# Threshold spread from the random number of grain boundaries

## Problem

The channel of a vertical memory string is a recrystallised polysilicon tube with wall thickness $t$, outer radius $r_o$ and mean radius $r_m=r_o-t/2$. A coaxial gate of radius $r_g$ and length $L$ acts on it through an insulator of permittivity $\varepsilon_{ox}$. Grain boundaries cross the wall at axial positions $z_i$ that form a Poisson sequence of mean spacing $g$. Each holds $Q$ trapped electrons per unit boundary area.

**(a)** By counting the boundaries under the gate, show that the charge-averaged threshold shift has the mean and standard deviation

$$\mu=\frac{qQt}{C_{ox}\,g},\qquad \sigma=\frac{qQt}{C_{ox}\sqrt{gL}}. \tag{1}$$

**(b)** Derive (1) again from the field equation along the tube and the spectrum of the boundary positions, without using the distribution of the count.

**(c)** Evaluate the result for a model tube with $g$ = 300 nm.

**(d)** State what each route assumes.

## Conventions and shared premises

1. The elementary charge is $q>0$ and the channel is n-type. A trapped electron carries the charge $-q$.
2. Each boundary is a plane normal to the axis that cuts the whole wall. Its area is $A=\pi r_o^2-\pi(r_o-t)^2=2\pi r_mt$. Its charge $-qQA$ is spread uniformly over this area and does not depend on the gate voltage $V_G$.
3. Mobile charge is left out of the electrostatics up to threshold. The work-function difference and all fixed charges other than those on the boundaries are the same in every cell and are absorbed in a constant $V_0$. The gate then acts as an electrode at the potential $V_G-V_0$.
4. The potential at the outer surface of the tube is $\psi(z)$. An overbar denotes the average over the gate, $0<z<L$, and angle brackets denote the average over cells. Threshold is the gate voltage at which $\bar\psi$ reaches a fixed value $\psi_T$.
5. A tube without boundaries has $\psi=V_G-V_0$ and hence the threshold $V_0+\psi_T$. The shift $\Delta V_T$ is measured from this value.
6. The threshold is called *charge-averaged* when the charge induced on the length $L$ of gate balances the boundary charge lying in $0<z<L$, with no contribution from boundaries outside.

The coaxial capacitance per unit length is $2\pi\varepsilon_{ox}/\ln(r_g/r_o)$. We define $C_{ox}$ as this capacitance divided by the mean circumference $2\pi r_m$, and introduce the abbreviation $a$, a voltage times a length:

$$C_{ox}=\frac{\varepsilon_{ox}}{r_m\ln(r_g/r_o)},\qquad a=\frac{qQt}{C_{ox}}. \tag{2}$$

The statements to be proved are then $\mu=a/g$ and $\sigma^2=a^2/(gL)$.

## (a) Route A: Gauss's law and the distribution of the count

### Step A1. Shift caused by a given number of boundaries

Let $N$ boundaries lie under the gate. Enclose them in a coaxial cylinder of length $L$ and radius $r$, with $r_o<r<r_g$. Take the electric flux through its two end faces to be zero, so that the enclosed charge is balanced on the gate as convention 6 requires. Gauss's law gives for the radial field averaged over the length

$$2\pi rL\,\varepsilon_{ox}\,\bar E_r(r)=-NqQA .$$

Integrating the field from the tube to the gate gives the potential difference between them:

$$\bar\psi-(V_G-V_0)=\int_{r_o}^{r_g}\bar E_r\,dr=-\frac{NqQA}{2\pi\varepsilon_{ox}L}\ln\frac{r_g}{r_o}=-\frac{NqQt}{C_{ox}L}.$$

The last equality uses $A=2\pi r_mt$ and (2). Setting $\bar\psi=\psi_T$ and solving for $V_G$ yields

$$\Delta V_T=Nv,\qquad v=\frac{a}{L}. \tag{3}$$

Each boundary under the gate raises the threshold by the same step $v$, wherever it lies. The statistics of the threshold are therefore those of the integer $N$.

### Step A2. Distribution of the count

Characterise the Poisson sequence by its local rule. An interval $dz$ contains one boundary with probability $dz/g$ and more than one with a probability of higher order in $dz$. Disjoint intervals are independent.

Let $P_n(L)$ be the probability of $n$ boundaries in a length $L$. A length $L+dL$ holds $n$ boundaries if the first part holds $n$ and the added piece none, or if the first part holds $n-1$ and the added piece one. To first order in $dL$,

$$P_n(L+dL)=P_n(L)\left(1-\frac{dL}{g}\right)+P_{n-1}(L)\,\frac{dL}{g}.$$

In the limit $dL\to0$ this becomes

$$\frac{dP_n}{dL}=\frac{P_{n-1}-P_n}{g},$$

with $P_{-1}=0$, $P_0(0)=1$ and $P_n(0)=0$ for $n\ge1$. Multiply by $s^n$ and sum over $n$. The generating function $G(s,L)=\sum_n s^nP_n(L)$ obeys $\partial G/\partial L=(s-1)G/g$ with $G(s,0)=1$. Its solution and the coefficients of its power series are

$$G=e^{(s-1)\nu},\qquad P_n=\frac{\nu^n}{n!}\,e^{-\nu},\qquad \nu=\frac{L}{g}. \tag{4}$$

### Step A3. Moments

The first two derivatives of $G$ with respect to $s$ at $s=1$ give $\langle N\rangle=\nu$ and $\langle N(N-1)\rangle=\nu^2$. Hence

$$\operatorname{Var}N=\langle N(N-1)\rangle+\langle N\rangle-\langle N\rangle^2=\nu .$$

Inserting these moments in (3) gives

$$\mu=v\nu=\frac{a}{L}\,\frac{L}{g}=\frac{a}{g},\qquad \sigma=v\sqrt{\nu}=\frac{a}{L}\sqrt{\frac{L}{g}}=\frac{a}{\sqrt{gL}}. \tag{5}$$

This is (1). The gate length cancels from the mean because the step falls as $1/L$ while the mean count grows as $L$. It remains in the deviation because the standard deviation of the count grows as $\sqrt L$.

## (b) Route B: field equation and spatial spectrum

### Step B1. Field equation of a thin wall

Take the potential to be uniform across the wall, whose permittivity is $\varepsilon_s$. Take the field in the insulator to be radial, and let the core of the tube carry no flux. The tube and an electrode at the gate voltage extend without limit along $z$, and the cell is the window $0<z<L$. Describe the boundaries by the line density

$$\rho(z)=\sum_i\delta(z-z_i).$$

A slice $dz$ of the wall emits the net axial displacement flux $-\varepsilon_sA\,\psi''\,dz$. It emits the radial flux $2\pi r_mC_{ox}(\psi-V_G+V_0)\,dz$. The sum of the two equals the charge in the slice, $-qQA\rho\,dz$. Divide this balance by $2\pi r_mC_{ox}\,dz$ and introduce the potential depression $u=V_G-V_0-\psi$:

$$u-\ell^2u''=a\,\rho(z),\qquad \ell=\sqrt{\frac{\varepsilon_st}{C_{ox}}}. \tag{6}$$

The gate voltage does not appear in (6), so the condition $\bar\psi=\psi_T$ gives $\Delta V_T=\bar u$.

Use the Fourier transform $\tilde f(k)=\int f(z)e^{-ikz}dz$, whose inverse carries the measure $dk/2\pi$. By (6), the decaying response to one boundary at the origin is $aK(z)$, where

$$\tilde K(k)=\frac{1}{1+k^2\ell^2},\qquad K(z)=\frac{e^{-|z|/\ell}}{2\ell}. \tag{7}$$

The kernel $K$ has unit area and width $\ell$. The induced gate charge per unit length is $2\pi r_mC_{ox}u$, so it is spread along the gate with the same kernel. For $\ell/L\to0$ each boundary is balanced at its own position, and $\bar u$ becomes the charge-averaged shift of convention 6.

### Step B2. Spectrum of the boundaries

Characterise the Poisson sequence by its gaps. The sequence is stationary, and successive gaps are independent with the probability density $p_1(z)=e^{-z/g}/g$ for $z>0$. The mean gap is $g$, so $\langle\rho\rangle=1/g$.

Given a boundary at the origin, the $m$-th following boundary lies at the sum of $m$ gaps. The density of that sum is

$$p_m(z)=\frac{z^{m-1}e^{-z/g}}{g^m\,(m-1)!}.$$

This follows by induction from $p_{m+1}(z)=\int_0^zp_m(y)\,p_1(z-y)\,dy$: the exponentials combine to $e^{-z/g}$, and $y^{m-1}$ integrates to $z^m/m$. The density of further boundaries of any order at a distance $z$ is

$$h(z)=\sum_{m=1}^{\infty}p_m(z)=\frac{e^{-z/g}}{g}\,e^{z/g}=\frac1g .$$

The product $\rho(z')\rho(z'+z)$ contains each boundary paired with itself, which contributes $\delta(z)/g$ on average. It also contains pairs of distinct boundaries, which contribute $h(|z|)/g$. Subtracting $\langle\rho\rangle^2$ leaves the covariance

$$\Gamma(z)=\frac{\delta(z)}{g}+\frac1g\left[h(|z|)-\frac1g\right]. \tag{8}$$

With $h=1/g$ the bracket vanishes. The power spectrum, which is the Fourier transform of $\Gamma$, is then the constant $S(k)=1/g$.

### Step B3. The gate as a filter

Averaging over the gate is a linear filter with the transfer function

$$W(k)=\frac1L\int_0^Le^{-ikz}dz,\qquad |W(k)|^2=\frac{\sin^2(kL/2)}{(kL/2)^2}.$$

The mean passes through both filters at $k=0$, where $\tilde K=W=1$. For every $L$ and $\ell$, therefore,

$$\langle\bar u\rangle=a\langle\rho\rangle=\frac ag .$$

For a stationary input to a linear filter, the Wiener–Khinchin theorem gives the output variance as the integral of the input spectrum times the squared modulus of the transfer function. Writing $\sigma_\ell^2$ for the variance of $\bar u$,

$$\sigma_\ell^2=a^2\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,S(k)\,\frac{|W(k)|^2}{(1+k^2\ell^2)^2}.$$

Substitute $w=kL/2$ and $x=L/\ell$:

$$\sigma_\ell^2=\frac{a^2}{gL}\,F(x),\qquad F(x)=\frac1\pi\int_{-\infty}^{\infty}\frac{\sin^2w}{w^2}\,\frac{dw}{(1+4w^2/x^2)^2}. \tag{9}$$

As $x$ grows, the integrand rises monotonically to $\sin^2w/w^2$, whose integral is $\pi$. By monotone convergence $F\to1$, and the charge-averaged shift has

$$\mu=\frac ag,\qquad \sigma^2=\frac{a^2}{gL}.$$

This is (1) again. The mean is set by the gain at $k=0$, which does not depend on $L$. The variance is set by the bandwidth $\int|W|^2dk/2\pi=1/L$.

### Step B4. Approach to the limit

The inverse transform of $\tilde K^2$ is the convolution of $K$ with itself. Splitting the convolution integral at the two cusps gives

$$R(z)=\frac{1+|z|/\ell}{4\ell}\,e^{-|z|/\ell}.$$

The covariance of $u$ is $a^2R(z)/g$. Pairs of points in the gate with separation $z$ have the weight $L-|z|$, so

$$\sigma_\ell^2=\frac{2a^2}{gL^2}\int_0^L(L-z)R(z)\,dz .$$

Comparison with (9), using $y=z/\ell$, gives

$$F(x)=\frac{1}{2x}\int_0^x(x-y)(1+y)e^{-y}dy=1-\frac{3-(3+x)e^{-x}}{2x}. \tag{10}$$

Equation (9) shows that $F<1$, and (10) shows that $1-F<3/(2x)$. Within the field equation (6), the variance thus lies below the value in (1) by a fraction smaller than $3\ell/(2L)$. For $x\to0$, $F/x\to1/4$, so $\sigma_\ell^2$ tends to the finite value $a^2/(4g\ell)$.

## (c) Values for a model tube

The spacing $g$ = 300 nm is given. The following are assumed parameters, and the results belong to this model:

- wall thickness $t$ = 5 nm, outer radius $r_o$ = 40 nm and gate radius $r_g$ = 55 nm;
- relative permittivities 4 for the insulator and 12 for the wall;
- trapped electron density $Q$ = 2.0 × 10¹² cm⁻²;
- gate length $L$ = 50 nm, and for the table the further assumed gate lengths 25, 100, 300 and 1200 nm.

Equations (2) and (6) give $C_{ox}$ = 0.00297 F/m², $a$ = 5.40 V·nm and $\ell$ = 13.4 nm. The mean count is $\nu$ = 0.167, and the step is $v$ = 108 mV. From (5),

**$\mu$ = 18.0 mV and $\sigma$ = 44.1 mV.**

| assumed $L$ (nm) | $\nu$ | $v$ (mV) | $\mu$ (mV) | $\sigma$ from (1) (mV) | $\sigma_\ell$ from (9) (mV) |
|---|---|---|---|---|---|
| 25 | 0.0833 | 216 | 18.0 | 62.4 | 39.4 |
| 50 | 0.167 | 108 | 18.0 | 44.1 | 34.7 |
| 100 | 0.333 | 54.0 | 18.0 | 31.2 | 27.9 |
| 300 | 1 | 18.0 | 18.0 | 18.0 | 17.4 |
| 1200 | 4 | 4.50 | 18.0 | 9.00 | 8.93 |

By (1), $\sigma/\mu=\sqrt{g/L}$, so the deviation exceeds the mean whenever the gate is shorter than the mean spacing. At $L$ = 50 nm the ratio is 2.45.

The standard deviation of the threshold shift is plotted against the gate length for the model tube, with $g$ = 300 nm and $\ell$ = 13.4 nm held fixed. The charge-averaged $\sigma$ falls as $L^{-1/2}$ and crosses the mean shift $\mu$ at $L=g$. The deviation $\sigma_\ell$, which allows for axial flux, approaches $\sigma$ from below for $L\gg\ell$, but for short gates it levels off at $a/(2\sqrt{g\ell})$ = 42.6 mV.

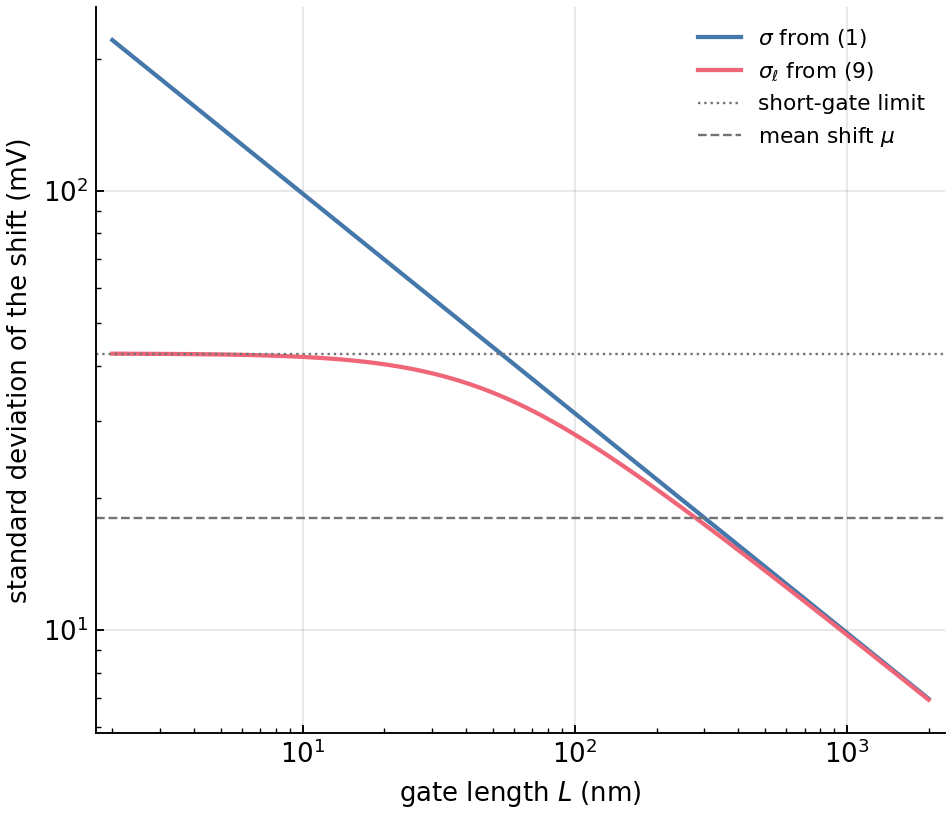

At this length, (4) assigns no boundary to 84.6 % of the cells, one boundary to 14.1 %, and two or more to 1.24 %. More than half of the cells are unshifted, and the rest lie at multiples of $v$. A normal law with the same mean and deviation would place 34.2 % of the cells at negative shifts, where (3) places none.

## (d) What each route assumes

### Premises common to both

Both routes use fixed geometry, boundaries that cut the whole wall, equal charges independent of bias, and no mobile charge. These premises make the shift a linear function of the boundary density.

Equality of the charges enters the variance. Suppose instead that the charges per area are independent of one another and of the positions, with mean $Q$ and standard deviation $cQ$. For given $N$ the shift then has mean $Nv$ and variance $Nc^2v^2$. The law of total variance gives $v^2\nu(1+c^2)$, so $\sigma$ is multiplied by $\sqrt{1+c^2}$ while $\mu$ is unchanged.

Both routes also define threshold through the averaged potential. By (7), an isolated boundary depresses the potential at its own position by $a/(2\ell)$, which is 202 mV in the model. This exceeds the step $v$ = 108 mV, so a threshold defined by the potential minimum is a different quantity from the one in (1).

### Route A

**Electrostatics.** No flux crosses the end faces of the cell. The Gaussian surface runs through the insulator, so the route needs neither $\varepsilon_s$ nor a premise about the potential across the wall.

**Statistics.** Disjoint intervals are independent and have the same rate $1/g$. This premise fixes every $P_n$, so the route delivers the whole distribution of the shift.

### Route B

**Electrostatics.** The potential is uniform across the wall, the insulator field is radial, the core carries no flux, and the electrode continues beyond the cell at the same voltage. Axial flux is allowed, and (1) follows in the limit $\ell/L\to0$. For the model at $L$ = 50 nm, (10) gives $F$ = 0.620, so $\sigma_\ell$ lies 21.3 % below $\sigma$.

**Statistics.** The sequence is stationary, and the gaps enter through the mean density and the pair density $h$. The route delivers the mean and variance, and (1) holds for any stationary sequence with mean density $1/g$ and $h=1/g$.

The mean spacing alone does not fix the variance. Keep every second point of a Poisson sequence of spacing $g/2$, so that the mean gap is again $g$. Summing the $p_m$ of even order, with $g/2$ in place of $g$, gives

$$h(z)=\frac2g\,e^{-2z/g}\sinh\frac{2z}{g}=\frac{1-e^{-4z/g}}{g}.$$

With (8), the charge-averaged variance becomes

$$\frac{a^2}{L^2}\int_{-L}^{L}(L-|z|)\,\Gamma(z)\,dz=\frac{a^2}{gL}\left[\frac12+\frac{1-e^{-4\nu}}{8\nu}\right].$$

The bracket tends to 1 for $\nu\to0$ and to $1/2$ for $\nu\to\infty$, and it equals 0.865 for the model gate. The mean shift remains $a/g$.

### Why the routes agree

The two statistical premises describe the same sequence. In Route A a gap exceeds $z$ with probability $P_0(z)=e^{-z/g}$, and the negative derivative of this probability is the gap density $p_1$ of Route B.

The two electrostatic premises remove the same term. Averaging (6) over the gate gives

$$\bar u=\frac{aN}{L}+\frac{\ell^2}{L}\left[u'(L)-u'(0)\right].$$

The second term is the contribution of the axial flux through the ends of the cell. Route A sets it to zero by closing the ends, and Route B removes it by taking $\ell/L\to0$. Either way the shift is $aN/L$, with mean $qQt/(C_{ox}g)$ and standard deviation $qQt/(C_{ox}\sqrt{gL})$.